# Softened and cut bonds: comments on the defect-lattice Dyson equation

**Conventions.** Each site of an infinite simple-cubic lattice carries one scalar displacement $u_l$. Nearest neighbours are joined by harmonic bonds of stiffness $\gamma$, unstressed at $u=0$. The loads $F$ are fixed, act on finitely many sites and sum to zero. The energy is $E=\tfrac12u^T\Phi u-F^Tu$. The perfect lattice has $\Phi=\Phi_0$ and $G_0=\Phi_0^{-1}$, with $G_0$ vanishing at infinity.

> $u=(1+G_0\,\Delta\Phi)^{-1}G_0F$

**Where the inverse comes from.** Equilibrium reads $(\Phi_0+\Delta\Phi)u=F$. Moving $\Delta\Phi\,u$ to the right gives $u=G_0(F-\Delta\Phi\,u)$: the perfect lattice responds to the Kanzaki forces $F-\Delta\Phi\,u$. Collecting $u$ gives the quoted line.

**One bond.** Let $b$ be $+1$ on site 1, $-1$ on its neighbour 0, and zero elsewhere. The stretch is $s=b^Tu$, and a stiffness change $\Delta k$ gives $\Delta\Phi=\Delta k\,bb^T$. With $s_0=b^TG_0F$ and $g=b^TG_0b$, projecting the equation on $b$ yields
$$s=s_0-\Delta k\,g\,s,\qquad \frac{s}{s_0}=\frac{1}{1+\Delta k\,g}.$$
A force pair $F=fb$ has $s_0=gf$, so the new compliance is $g'=g/(1+\Delta k\,g)$.

> $g=1/(3\gamma)$

**No lattice integral is needed.** The equation $\Phi_0G_0=1$ at the loaded site is $6\gamma[G_0(0)-G_0(1)]=1$, because all six neighbours are equivalent. Hence $g=2[G_0(0)-G_0(1)]=1/(3\gamma)$.

**Dimensions.** The compliance depends on two stiffnesses, so $\gamma g'$ is a function of $x=\Delta k/\gamma$ alone:
$$\gamma g'=\frac{1}{3+x}=\frac{1}{2+\kappa},\qquad \kappa=1+x .$$
Here $\kappa\gamma$ is the stiffness left in the bond. It acts in parallel with $2\gamma$ from the rest of the lattice. The load sets the scale of $s$ but leaves $A=s/s_0=g'/g=3/(3+x)$ unchanged.

> Cutting the bond multiplies its compliance by $3/2$.

**Regimes.** Expanding $A$ about each limit gives:

| Regime | $A$ with leading correction |
|---|---|
| weak change, $\lvert x\rvert\ll3$ | $1-x/3$ |
| nearly cut, $\lvert\kappa\rvert\ll2$ | $3/2-3\kappa/4$ |
| stiff bond, $x\gg3$ | $3/x-9/x^2$ |
| threshold, $\delta=x+3\to0^+$ | $3/\delta$, no correction |

**Crossovers.** The weak and stiff leading terms meet at $x=3$, where $A=1/2$. The cut and stiff forms $3/2$ and $3/\kappa$ meet at $\kappa=2$, where $A=3/4$. On the soft side the stretch has doubled at $x=-3/2$.

The residual stiffness $\kappa$ of one bond in the infinite lattice is varied on logarithmic axes, and the full ratio $A=3/(2+\kappa)$ is plotted with its cut and stiff forms; the curves hold for any $\gamma$ and any load with $s_0\neq0$. The full result leaves the plateau of the cut bond and bends over to $3/\kappa$, staying below both forms. Where they cross, it is half their common value.

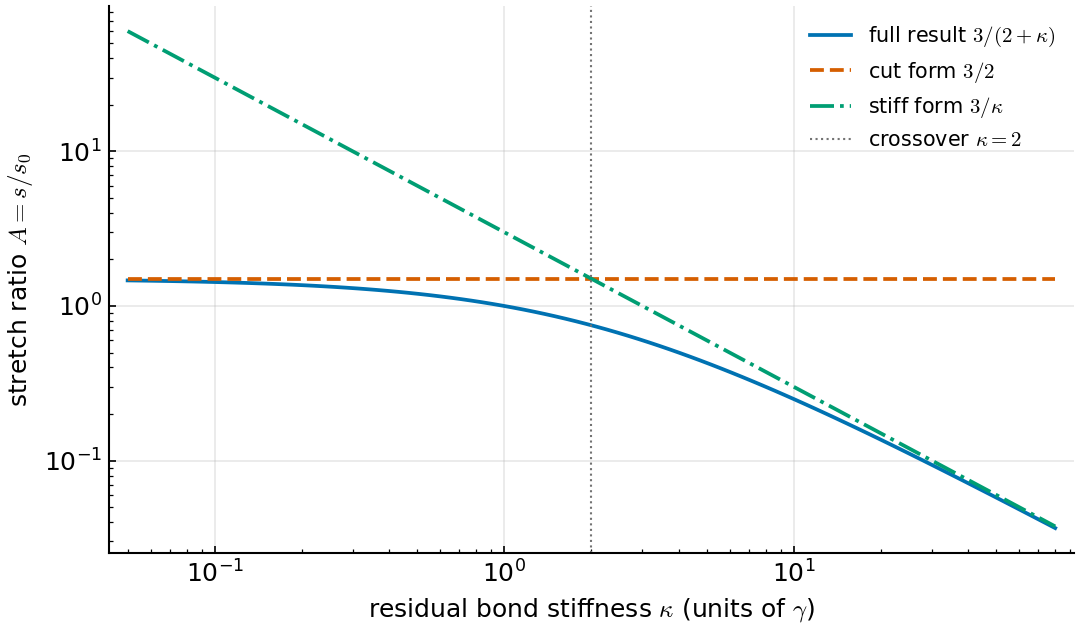

**Truncating the Dyson series.** The series $\sum_m(-x/3)^m$ converges for $|x|<3$. Stopping after order $n$ leaves a relative remainder $(-x/3)^{n+1}$. For the cut, $x=-1$, first order gives $4/3$ instead of $3/2$; order 4 is the first to bring the remainder below 1%, at 0.41%.

> The lattice becomes unstable at $\det(1+G_0\,\Delta\Phi)=0$.

**Why the determinant decides.** For one bond it equals $1+\Delta k\,g$. At fixed stretch $s$, the least energy of the unloaded perfect lattice is $s^2/(2g)$, reached with a force pair $s/g$. The changed bond adds $\Delta k\,s^2/2$. The sum is positive for every $s\neq0$ precisely when $\Delta k>-1/g=-3\gamma$. A cut bond is therefore stable; the threshold needs a residual stiffness of $-2\gamma$.

**Energy.** At equilibrium $E=-\tfrac12F^Tu$. Since $u-u_0=-\Delta k\,s\,G_0b$, where $u_0=G_0F$, the change is
$$\Delta E=\tfrac12\Delta k\,s_0s=\frac{\Delta k\,s_0^2}{2(1+\Delta k\,g)}.$$
It tends to $\tfrac12\Delta k\,s_0^2(1-x/3)$ for a weak change and to $\tfrac32\gamma s_0^2(1-3/x)$ for a stiff bond. For the cut it is $-\tfrac34\gamma s_0^2$, of which $-\tfrac12\gamma s_0^2$ arises before relaxation.

**Numbers for the cut.** Take an assumed $\gamma=$ 4 eV/Å² and an assumed initial stretch $s_0=$ 0.05 Å.

| Quantity | Before | After |
|---|---|---|
| bond compliance (Å²/eV) | 0.0833 | 0.125 |
| stretch (Å) | 0.05 | 0.0750 |

The added Kanzaki pair has strength $\gamma s=$ 0.300 eV/Å. The energy changes by −7.50 meV, including −2.50 meV from relaxation.

> Finite periodic cells

**Size scaling.** Take a cubic cell with $L\ge3$ sites per edge, $M=L^3$ sites in all, periodic displacements and one changed bond per cell. In Fourier space
$$g_M=\frac{1}{\gamma M}\sum_{q\ne0}\frac{1-\cos q_1}{\sum_{i=1}^{3}(1-\cos q_i)}=\frac{1-1/M}{3\gamma},$$
because the three axes contribute equally to $M-1$ terms. For the cut,
$$\gamma g'_M=\frac{M-1}{2M+1}=\frac12-\frac{3}{4M}+O(M^{-2}).$$
The relative deficit $3/(2M+1)$ scales as $L^{-3}$. It is 5.45% at $L=3$ and first falls below 1% at $L=6$, with 0.69%.

**Dimension.** The same symmetry argument on a $d$-dimensional hypercubic lattice gives $g=1/(d\gamma)$ as $M\to\infty$. The cut factor is then $d/(d-1)$. It approaches $1+1/d$ for large $d$ and diverges at $d=1$, where cutting the chain reaches the instability threshold.